# The Coulomb Green function from a four-dimensional oscillator

## Conventions

A spinless, nonrelativistic particle of mass $m$ and charge $-e$ moves in the field of a fixed point charge $Ze$ with $Z>0$:

$$H=-\frac{\hbar^2}{2m}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0 r}.$$

Wave functions are taken to be bounded at the origin. The Bohr radius $a_0$ and the Rydberg energy $\mathrm{Ry}=\hbar^2/(2m_ea_0^2)$ are formed with the electron mass $m_e$. The mass $m$ and the energy $E$ enter through

$$a=\frac{4\pi\varepsilon_0\hbar^2}{Zme^2}=\frac{m_e}{m}\frac{a_0}{Z},\qquad \kappa=\frac{\sqrt{-2mE}}{\hbar},\qquad \nu=\frac{1}{\kappa a}.\tag{1}$$

For $m=m_e$ this gives $\nu=Z/(\kappa a_0)$. The energy is real and negative, with $\kappa>0$, until it is continued in Problem 6.

The Green function is $G(\mathbf r,\mathbf r';E)=\langle\mathbf r|(E-H)^{-1}|\mathbf r'\rangle$, and this order of $E$ and $H$ fixes the signs below. Writing $G=-(2m/\hbar^2)\,g$ gives

$$\Big(-\nabla^2+\kappa^2-\frac{2\kappa\nu}{r}\Big)g=\delta^3(\mathbf r-\mathbf r').\tag{2}$$

The two points enter the result through

$$s=|\mathbf r-\mathbf r'|,\qquad x=\kappa(r+r'+s),\qquad y=\kappa(r+r'-s).$$

For distinct points the triangle inequality gives $x>y\ge0$. The Cartesian components of $\mathbf r$ are called $r_1,r_2,r_3$.

## Problem 1. What kind of coordinate is the fourth one?

Combine four real coordinates into the spinor $z=(u_1+iu_2,\;u_3+iu_4)^T$. The Kustaanheimo–Stiefel map is $r_j=z^\dagger\sigma_jz$, with the Pauli matrices $\sigma_j$. Find the points $u$ that belong to a given $\mathbf r$, and transform the volume element and the Laplacian.

**Solution.** Written out, the map is

$$r_1=2(u_1u_3+u_2u_4),\quad r_2=2(u_1u_4-u_2u_3),\quad r_3=u_1^2+u_2^2-u_3^2-u_4^2.$$

The matrix $zz^\dagger$ has trace $u^2=\sum_k u_k^2$ and Pauli components $r_j$. Its determinant vanishes, so

$$zz^\dagger=\tfrac12\,(r+\mathbf r\cdot\boldsymbol\sigma),\qquad r=u^2.\tag{3}$$

For every $\mathbf r\neq0$ the right side is a nonnegative matrix of rank one, which determines $z$ up to a phase. The points over $\mathbf r$ therefore form a circle $e^{i\chi}z$ with $0\le\chi<2\pi$, called the fibre.

To measure displacement along the fibre, define $dr_4=i\,(dz^\dagger z-z^\dagger dz)$. The four differentials are then

$$\frac12\begin{pmatrix}dr_1\\dr_2\\dr_3\\dr_4\end{pmatrix}=A\,du,\qquad A=\begin{pmatrix}u_3&u_4&u_1&u_2\\u_4&-u_3&-u_2&u_1\\u_1&u_2&-u_3&-u_4\\-u_2&u_1&-u_4&u_3\end{pmatrix}.$$

The rows of $A$ are mutually orthogonal and each has squared length $r$. Hence

$$\sum_{j=1}^4dr_j^2=4r\sum_{k=1}^4du_k^2,\qquad |\det A|=r^2.\tag{4}$$

Along a fibre $dz=iz\,d\chi$, so $dr_4=2r\,d\chi$. Equating $d^3r\,(2r\,d\chi)$ with $2^4\,|\det A|\,d^4u$ gives

$$d^4u=\frac{d^3r\,d\chi}{8r}.\tag{5}$$

For a function $\psi(\mathbf r(u))$ the chain rule produces second derivatives with coefficients $\nabla_ur_i\cdot\nabla_ur_j=4r\,\delta_{ij}$ and first derivatives with coefficients $\nabla_u^2r_j$. The latter vanish for each of the three quadratic forms, which leaves

$$\nabla_u^2\psi=4r\,\nabla^2\psi.\tag{6}$$

> **Margin.** The integral of $dr_4$ around a closed fibre is $4\pi r$, so no single-valued function $r_4(u)$ has this differential. The dummy variable is a position on a circle, and removing it will mean integrating $\chi$ over one period.

## Problem 2. Which oscillator states belong to the atom?

Turn the operator in (2) into that of a four-dimensional oscillator. Find the bound-state energies and their degeneracies.

**Solution.** Multiply the operator from the left by $r/\kappa$. The Coulomb term becomes a constant, and the energy term becomes quadratic in $u$. By (3) and (6),

$$\frac r\kappa\Big(-\nabla^2+\kappa^2-\frac{2\kappa\nu}{r}\Big)\psi=(K-2\nu)\psi,\qquad K=-\frac{\nabla_u^2}{4\kappa}+\kappa u^2.\tag{7}$$

With $q=\sqrt{2\kappa}\,u$ one has $K=\tfrac12(-\nabla_q^2+q^2)$. Its eigenvalues are $N+2$ with $N=0,1,2,\dots$

A bound state of $H$ is thus an eigenfunction of $K$ with eigenvalue $2\nu$ that is constant on fibres. The point $u=0$ causes no exception, because an isolated singularity of a bounded solution of this elliptic equation is removable. The state is also normalisable in four dimensions: by (5),

$$\int|\psi|^2\,d^4u=\frac\pi4\int\frac{|\psi|^2}{r}\,d^3r,$$

which is finite for a bounded, square-integrable $\psi$.

Conversely, an eigenfunction of $K$ that is constant on fibres is $e^{-\kappa u^2}$ times a polynomial in the entries of $zz^\dagger$. By (3) it is $e^{-\kappa r}$ times a polynomial in $r,r_1,r_2,r_3$, so it is bounded and normalisable in three dimensions.

To count these functions, note that a change of $\chi$ rotates the planes $(u_1,u_2)$ and $(u_3,u_4)$ through the same angle. Each plane carries circular quanta of angular momentum $+1$ and $-1$. Let $N_+$ and $N_-$ be their numbers summed over both planes, so that $N=N_++N_-$ and the rotation is generated by $N_+-N_-$. Constancy on fibres requires

$$N_+=N_-=n-1,\qquad n=1,2,\dots$$

The eigenvalue of $K$ is then $2n$, so $\nu=n$, and (1) gives

$$E_n=-\frac{\hbar^2}{2ma^2n^2}=-\mathrm{Ry}\,\frac{m}{m_e}\,\frac{Z^2}{n^2}.\tag{8}$$

The $n-1$ quanta of each sense can be shared between the two planes in $n$ ways. The degeneracy is therefore $n^2$.

> **Margin.** The energy sits in the oscillator's width through $\kappa$, while the charge sits in the eigenvalue $2\nu$. At fixed $\kappa$ and $m$, fibre-constant eigenfunctions of $K$ with different $n$ belong to different charges. Since $K$ is Hermitian, (5) makes them orthogonal in three dimensions with the weight $1/r$. For one fixed charge, level $n$ comes from the oscillator with $\kappa=1/(na)$.

## Problem 3. Which path integral is Gaussian, and in what time?

For $\nu<1$, write the kernel of $(K-2\nu)^{-1}$ as a path integral and evaluate it. Relate its time parameter to the imaginary time of the Coulomb problem.

**Solution.** The eigenvalues of $K$ satisfy $N+2\ge2$. For $\nu<1$, which means $E<E_1$, the following integral therefore converges at large $\tau$:

$$\langle u|(K-2\nu)^{-1}|u'\rangle=\int_0^\infty d\tau\,e^{2\nu\tau}\,U(u,u';\tau),\qquad U=\langle u|e^{-\tau K}|u'\rangle.\tag{9}$$

The Feynman–Kac formula expresses $U$ as a sum over paths from $u'$ to $u$,

$$U=\int\mathcal Du\,\exp\Big[-\kappa\int_0^\tau(\dot u^2+u^2)\,d\tau_1\Big],$$

where the dot is $d/d\tau_1$. The stationary path is $[u'\sinh(\tau-\tau_1)+u\sinh\tau_1]/\sinh\tau$. After an integration by parts its action is the boundary term

$$\kappa\,[u\cdot\dot u]_0^\tau=\kappa\,\frac{(u^2+u'^2)\cosh\tau-2u\cdot u'}{\sinh\tau}.$$

The action is quadratic, so the fluctuations contribute a factor $B(\tau)$ that is independent of the end points. Evaluating $\partial_\tau U=-KU$ at $u=u'=0$ gives $dB/d\tau=-2B\coth\tau$, hence $B\propto1/\sinh^2\tau$. The condition $U\to\delta^4(u-u')$ as $\tau\to0$ requires $B\to(\kappa/\pi\tau)^2$. With $u^2=r$ and $u'^2=r'$,

$$U=\Big(\frac{\kappa}{\pi\sinh\tau}\Big)^2\exp\Big[-\kappa\,\frac{(r+r')\cosh\tau-2u\cdot u'}{\sinh\tau}\Big].\tag{10}$$

To interpret $\tau$, take the Coulomb action at fixed energy in imaginary time $t$ and add a kinetic term for the dummy coordinate:

$$\frac S\hbar=\frac1\hbar\int dt\,\Big[\frac m2\sum_{j=1}^4\Big(\frac{dr_j}{dt}\Big)^2-\frac{Ze^2}{4\pi\varepsilon_0r}-E\Big].$$

Substitute (4) and $dt=(2mr/\hbar\kappa)\,d\tau_1$. The three terms become $\kappa\dot u^2$, $-2\nu$ and $\kappa u^2$, each multiplied by $d\tau_1$. Together they reproduce the weight $e^{2\nu\tau}$ in (9) and the exponent of the path integral.

> **Margin.** The new time runs at a rate proportional to $1/r$, so it depends on the path. Equations (9) and (10) were obtained from the operator $K$ of identity (7). They require no assumption about how a time-sliced measure transforms under this change of time.

## Problem 4. How is the dummy coordinate removed?

Express $g$ through $U$, with its numerical factor, and reduce it to a single integral. Take $\nu<1$ and $s>0$.

**Solution.** Let $\psi$ solve (2) with a smooth source $f(\mathbf r)$ of compact support in place of the delta function. By (7), $(K-2\nu)\psi=rf/\kappa$. Inverting with (9) gives

$$\psi=\int d^4u'\int_0^\infty d\tau\,e^{2\nu\tau}\,U(u,u';\tau)\,\frac{r'f(\mathbf r')}{\kappa}.$$

The kernel $U$ is unchanged when both end points are moved along their fibres by the same angle, and the source is constant on fibres. Hence $\psi$ is a function of $\mathbf r$, as required. The factor $r'$ cancels the $1/r'$ of the volume element (5), and the coefficient of $f(\mathbf r')\,d^3r'$ is

$$g=\frac1{8\kappa}\int_0^\infty d\tau\,e^{2\nu\tau}\int_0^{2\pi}d\chi\;U(u,u'_\chi;\tau).\tag{11}$$

Here $u'_\chi$ is the point with spinor $e^{i\chi}z'$. The angle enters (10) through

$$u\cdot u'_\chi=\mathrm{Re}\,(e^{i\chi}z^\dagger z')=|z^\dagger z'|\cos(\chi+\chi_0),$$

where the constant phase $\chi_0$ drops out of an integral over a full period. The modulus follows from (3) and $\mathrm{tr}\,\sigma_i\sigma_j=2\delta_{ij}$:

$$|z^\dagger z'|^2=\mathrm{tr}\,(zz^\dagger z'z'^\dagger)=\frac{rr'+\mathbf r\cdot\mathbf r'}{2}=\frac{(r+r')^2-s^2}{4}=\frac{xy}{4\kappa^2}.$$

Now use $\kappa(r+r')=(x+y)/2$ and $\int_0^{2\pi}e^{\zeta\cos\chi}d\chi=2\pi I_0(\zeta)$, where $I_k$ denotes a modified Bessel function. The result is

$$g=\frac{\kappa}{4\pi}\int_0^\infty\frac{d\tau\,e^{2\nu\tau}}{\sinh^2\tau}\,e^{-\frac12(x+y)\coth\tau}\,I_0(\zeta),\qquad \zeta=\frac{\sqrt{xy}}{\sinh\tau}.\tag{12}$$

At small $\tau$ the integrand is controlled by $\exp[-(\sqrt x-\sqrt y)^2/2\tau]$, and at large $\tau$ by $e^{-2(1-\nu)\tau}$. The premises $s>0$ and $\nu<1$ thus secure convergence at the two ends. The integrand is positive, so $G<0$ for $E<E_1$.

> **Margin.** The oscillator resolvent has poles at $2\nu=N+2$ for every $N$, including half-integer $\nu$. The integral over $\chi$ projects onto $N_+=N_-$ and removes the odd values of $N$. It also leaves the positions in the two combinations $x$ and $y$, where rotational symmetry by itself would allow three independent lengths.

## Problem 5. Where does the operator $\partial_y-\partial_x$ come from?

Show that (12) is a derivative of the function

$$F(x,y)=\int_0^\infty d\tau\,e^{2\nu\tau}\,p,\qquad p=\zeta I_1(\zeta)\,e^{-\frac12(x+y)\coth\tau}.$$

**Solution.** The operator $\partial_y-\partial_x$ annihilates any function of $x+y$, so it passes through the exponential. On the remaining factor use

$$\frac{d}{d\zeta}\big[\zeta I_1(\zeta)\big]=\zeta I_0(\zeta),\qquad(\partial_y-\partial_x)\,\zeta=\frac{x-y}{2xy}\,\zeta.$$

Since $\zeta^2/(xy)=1/\sinh^2\tau$, these combine to

$$(\partial_y-\partial_x)\,p=\frac{x-y}{2\sinh^2\tau}\,I_0(\zeta)\,e^{-\frac12(x+y)\coth\tau}.$$

The exponential decay at both ends of the $\tau$ range permits differentiation under the integral. With $x-y=2\kappa s$, comparison with (12) gives

$$g=\frac1{4\pi s}\,(\partial_y-\partial_x)\,F(x,y).\tag{13}$$

> **Margin.** At fixed $r+r'$ one has $\partial_s=\kappa(\partial_x-\partial_y)$. The operator in (13) is therefore $-\kappa^{-1}\partial_s$, taken with the sum of the two radii held constant. The prefactor $1/s$ compensates the factor $x-y$ that this derivative produces.

## Problem 6. Why does the remaining integral factorise?

Show that $F$ is a product of Whittaker functions. Write down $G$ and extend it beyond $\nu<1$.

**Solution.** Put $\phi(\zeta)=\zeta I_1(\zeta)$. Bessel's equation takes the form $\zeta^2\phi''-\zeta\phi'=\zeta^2\phi$, from which

$$\partial_y\phi=\frac{\zeta\phi'}{2y},\qquad\partial_y^2\phi=\frac{\zeta^2\phi}{4y^2},\qquad\partial_\tau\phi=-\zeta\phi'\coth\tau.$$

With $\coth^2\tau-1=1/\sinh^2\tau$, two different operations on $p$ then give the same expression:

$$\partial_\tau p=\Big(2y\,\partial_y^2-\frac y2\Big)p=\Big[\frac{(x+y)\,\phi}{2\sinh^2\tau}-\zeta\phi'\coth\tau\Big]e^{-\frac12(x+y)\coth\tau}.$$

Multiply by $e^{2\nu\tau}$ and integrate over $\tau$. For $x>y$ and $\nu<1$ the boundary terms vanish, and the left side becomes $-2\nu F$. Hence

$$\partial_y^2F+\Big(\frac\nu y-\frac14\Big)F=0.\tag{14}$$

This is Whittaker's equation with second index $1/2$, whose exponents at $y=0$ are 0 and 1. Because $p$ vanishes at $y=0$, the function $F$ is a multiple of the solution with exponent 1:

$$F=C(x)\,M_{\nu,1/2}(y),\qquad M_{\nu,1/2}(y)=y\,e^{-y/2}\,{}_1F_1(1-\nu;2;y).$$

The coefficient is the limit of $F/y$ as $y\to0$. Using $\phi\to\zeta^2/2$,

$$C(x)=\frac x2\int_0^\infty\frac{d\tau\,e^{2\nu\tau}}{\sinh^2\tau}\,e^{-\frac12x\coth\tau}.$$

Substitute $\coth\tau=1+2v$, so that $e^{2\tau}=(1+v)/v$ and $d\tau/\sinh^2\tau=-2\,dv$:

$$C(x)=x\,e^{-x/2}\int_0^\infty v^{-\nu}(1+v)^\nu e^{-xv}\,dv=\Gamma(1-\nu)\,W_{\nu,1/2}(x).\tag{15}$$

The last equality is the integral representation of the Whittaker function $W_{\nu,1/2}$, the solution of (14) that decays at infinity. Inserting $F$ into (13) and restoring the factor $-2m/\hbar^2$ gives the Hostler form

$$\boxed{G(\mathbf r,\mathbf r';E)=-\frac{m\,\Gamma(1-\nu)}{2\pi\hbar^2s}\,\Big(\frac{\partial}{\partial y}-\frac{\partial}{\partial x}\Big)\,W_{\nu,1/2}(x)\,M_{\nu,1/2}(y)}\tag{16}$$

Both Whittaker functions are entire in $\nu$, and the resolvent is analytic in $E$ off the spectrum of $H$. The two sides of (16) agree on the interval $E<E_1$. By the identity theorem they agree for all complex $E$ outside $[0,\infty)$ and different from the $E_n$, with the branch $\mathrm{Re}\,\kappa>0$.

> **Margin.** The divergence of (12) at $\nu\ge1$ has moved to the end point $v=0$ of (15). One integration by parts, done for $\nu<1$, gives a form that converges for $\nu<2$ and so reaches past the ground state:
>
> $$C(x)=\frac{x\,e^{-x/2}}{1-\nu}\int_0^\infty v^{1-\nu}(1+v)^{\nu-1}\,[x(1+v)-\nu]\,e^{-xv}\,dv.\tag{17}$$

## Problem 7. Does the formula contain the source and the normalised states?

Find the limits of (16) for $\nu=0$, for $r'=0$ and for $s\to0$. Then find its residues at the energies $E_n$.

**Solution.** For $\nu=0$ one has $C=e^{-x/2}$ and $M_{0,1/2}=2\sinh(y/2)$. The derivative of their product is $e^{-(x-y)/2}=e^{-\kappa s}$, so

$$G=-\frac{m}{2\pi\hbar^2}\,\frac{e^{-\kappa s}}{s},$$

which is the Green function of the free particle.

For $r'=0$ the variables are $s=r$, $x=2\kappa r$ and $y=0$. Abbreviate $M_{\nu,1/2}$ by $M$. Since $M(0)=0$ and $M'(0)=1$,

$$G(\mathbf r,0;E)=-\frac{m\,\Gamma(1-\nu)}{2\pi\hbar^2r}\,W_{\nu,1/2}(2\kappa r).$$

For $s\to0$ at $r'\neq0$, the derivative of $F$ tends to the Wronskian $CM'-C'M$. This is constant, because (14) has no first-derivative term, and it can be evaluated at small argument. There (15) gives $C\to1$, and (14) shows that $C'$ grows at most logarithmically, so $C'M\to0$. The Wronskian is 1 and $g\to1/(4\pi s)$, which is the singularity demanded by the unit source in (2).

For the poles, expand $(1+v)^\nu e^{-xv}$ in (15) about $v=0$. The power $v^{n-1}$ contributes $\int_0^1v^{n-1-\nu}dv=1/(n-\nu)$. At $\nu=n$ its coefficient is the associated Laguerre polynomial

$$\sum_{k=0}^{n-1}\binom{n}{k+1}\frac{(-x)^k}{k!}=L^1_{n-1}(x)=n\,{}_1F_1(1-n;2;x).$$

With $M_n\equiv M_{n,1/2}$, the leading behaviour near $\nu=n$ is therefore

$$C(x)\simeq\frac{n\,M_n(x)}{n-\nu},\qquad E-E_n\simeq\frac{\hbar^2}{ma^2n^3}\,(\nu-n).$$

By the spectral theorem $G\simeq P_n/(E-E_n)$, where $P_n$ is the kernel of the projector onto level $n$. Comparison with (16) gives

$$P_n(\mathbf r,\mathbf r')=\frac{(\partial_y-\partial_x)\,M_n(x)M_n(y)}{2\pi n^2a^2s},\qquad\kappa=\frac1{na}.\tag{18}$$

Inserting $M_1=xe^{-x/2}$ and $M_2=x(1-x/2)e^{-x/2}$ yields

$$P_1=\frac{e^{-(r+r')/a}}{\pi a^3},$$

$$P_2=\frac{e^{-(r+r')/2a}}{8\pi a^3}\Big[\Big(1-\frac r{2a}\Big)\Big(1-\frac{r'}{2a}\Big)+\frac{\mathbf r\cdot\mathbf r'}{4a^2}\Big].$$

The first kernel is the product of two normalised ground-state functions. In the second, the first term in the bracket is the state with orbital quantum number $\ell=0$, and the scalar product is the sum over the three states with $\ell=1$.

> **Margin.** Letting $s\to0$ in (18) gives $P_n(\mathbf r,\mathbf r)=(M_n'^2-M_nM_n'')/(\pi n^3a^3)$, with the argument $2r/na$. Its integral over space is the rank of the projector, the $n^2$ of Problem 2. Its value at the origin is $1/(\pi n^3a^3)$.

## Problem 8. Hydrogen with a moving proton

Model the hydrogen atom as a nonrelativistic electron and proton, both spinless point charges bound by the Coulomb force. Find how the finite proton mass $m_p$ changes the levels and the Green function. Evaluate $G$ for $r/a_0=$ 1 and $r'/a_0=$ 2, with the two vectors at right angles, at the energies −30 eV, −14 eV and −10 eV.

**Solution.** Introduce the centre of mass and the relative coordinate $\mathbf r=\mathbf r_e-\mathbf r_p$, with conjugate momenta $\mathbf P$ and $\mathbf p$. The kinetic energy separates:

$$\frac{\mathbf p_e^2}{2m_e}+\frac{\mathbf p_p^2}{2m_p}=\frac{\mathbf P^2}{2(m_e+m_p)}+\frac{\mathbf p^2}{2\mu},\qquad\mu=\frac{m_em_p}{m_e+m_p}.$$

The total momentum is conserved. At fixed $\mathbf P$ the two-body resolvent is (16) with $Z=1$ and $m=\mu$, where $E$ is the total energy minus the kinetic energy of the centre of mass.

Define $\eta=\mu/m_e$, which has the value 0.9994557. Equations (1), (8) and (18) give

$$a=\frac{a_0}{\eta},\qquad E_n=-\frac{\eta\,\mathrm{Ry}}{n^2},\qquad P_n(0,0)=\frac{\eta^3}{\pi n^3a_0^3}.$$

The table compares these results with those for a fixed proton, $\eta=1$. The wavelength is defined by $\lambda=hc/(E_2-E_1)$.

| Quantity | Fixed proton | Moving proton |
|---|---|---|
| $a$ (pm) | 52.9177 | 52.9465 |
| $E_1$ (eV) | −13.6057 | −13.5983 |
| $E_2$ (eV) | −3.40142 | −3.39957 |
| $\lambda$ (nm) | 121.502 | 121.568 |
| $P_1(0,0)$ (nm$^{-3}$) | 2148.1 | 2144.6 |

The motion of the proton raises the ground state by 7.41 meV and lowers its density at $\mathbf r=0$ by 0.163 percent.

For the Green function, let $G_\mu$ and $G_\infty$ denote (16) with $m=\mu$ and $m=m_e$. Evaluate $G_\infty$ at the points $\eta\mathbf r,\eta\mathbf r'$ and the energy $E/\eta$. Its decay constant is then $1/\eta$ times that of $G_\mu$ at energy $E$, so $x$, $y$ and $\nu$ coincide in the two functions. The prefactors $\mu/s$ and $m_e/(\eta s)$ differ by $\eta^2$, and therefore

$$G_\mu(\mathbf r,\mathbf r';E)=\eta^2\,G_\infty(\eta\mathbf r,\eta\mathbf r';E/\eta).\tag{19}$$

At the given points $s=\sqrt{r^2+r'^2}$, and $x$ and $y$ equal $\kappa(r+r'\pm s)$. All three energies have $\nu<2$, so (16) can be evaluated with (17). The next table compares the two functions at the same points and the same energy, with $G$ in $\mathrm{eV^{-1}\,nm^{-3}}$.

| $E$ (eV) | $\nu$ for $m=\mu$ | $G_\mu$ | $G_\infty$ | $G_\mu/G_\infty-1$ (percent) |
|---|---|---|---|---|
| −30 | 0.6733 | −3.3173 | −3.3185 | −0.0357 |
| −14 | 0.9855 | −261.14 | −266.14 | −1.88 |
| −10 | 1.166 | 35.702 | 35.648 | 0.151 |

The first energy has $\nu<1$, so the oscillator integral (12) applies as well. Numerical integration gives $G_\mu=$ −3.3173 $\mathrm{eV^{-1}\,nm^{-3}}$, in agreement with the closed form. The third energy lies between $E_1$ and $E_2$, where (12) diverges. At this energy and at the given points, the continued function is positive.

The middle energy lies just below $E_1$ and shows the largest relative change of the three, more than ten times $1-\eta$. Keeping the pole term $P_1/(E-E_1)$ in both functions gives

$$\frac{G_\mu}{G_\infty}\simeq\eta^3\,e^{(1-\eta)(r+r')/a_0}\;\frac{E+\mathrm{Ry}}{E+\eta\,\mathrm{Ry}}.$$

This estimate predicts a change of −1.84 percent, within a tenth of the full value of −1.88 percent. The last factor equals $1+(1-\eta)\,\mathrm{Ry}/(E-E_1)$, so near the pole the reduced-mass correction to $G$ is set by the ratio of the level shift to the distance from the level.

The relative change of $G$ grows far beyond $1-\eta$ as the energy approaches the ground state, as the figure shows for $r/a_0=$ 1 and $r'/a_0=$ 2 at right angles. The line is the magnitude of the pole estimate, which at these radii is practically $(1-\eta)\,\mathrm{Ry}/|E-E_1|$ on either side of the level, and the points are the magnitudes of the three full results in the table. The estimate is close at $E=$ −14 eV and too large at the two more distant energies, where the rest of the spectrum matters.

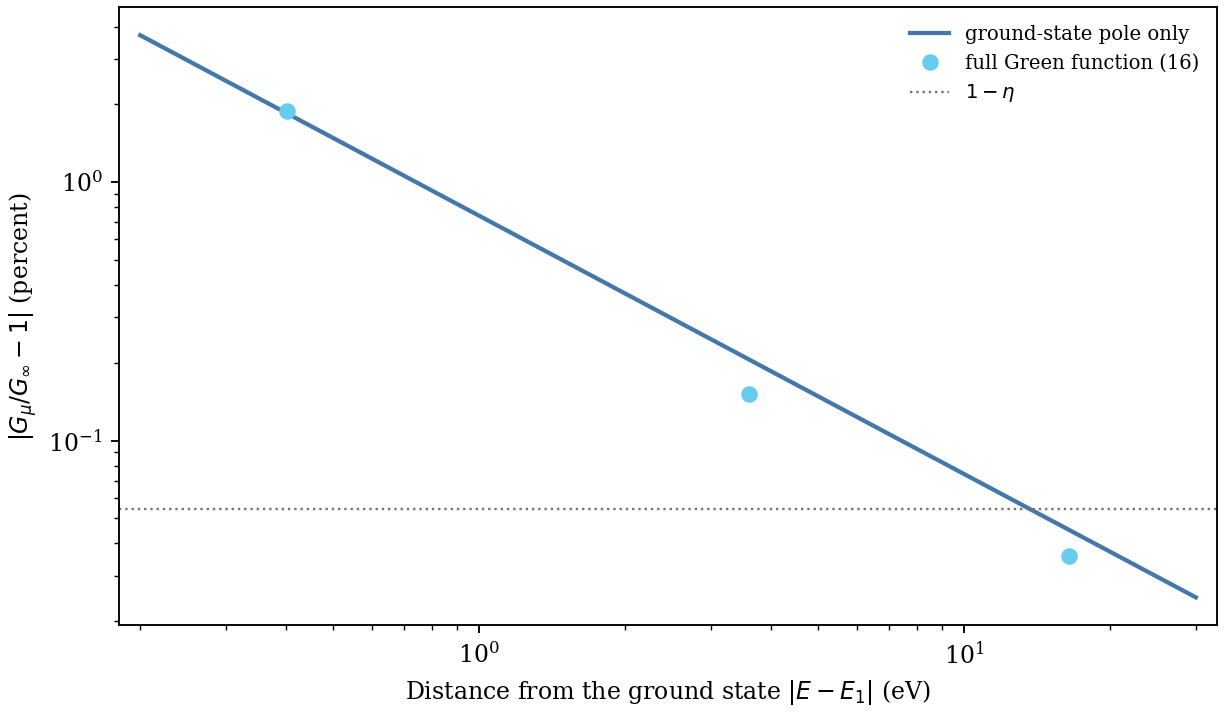

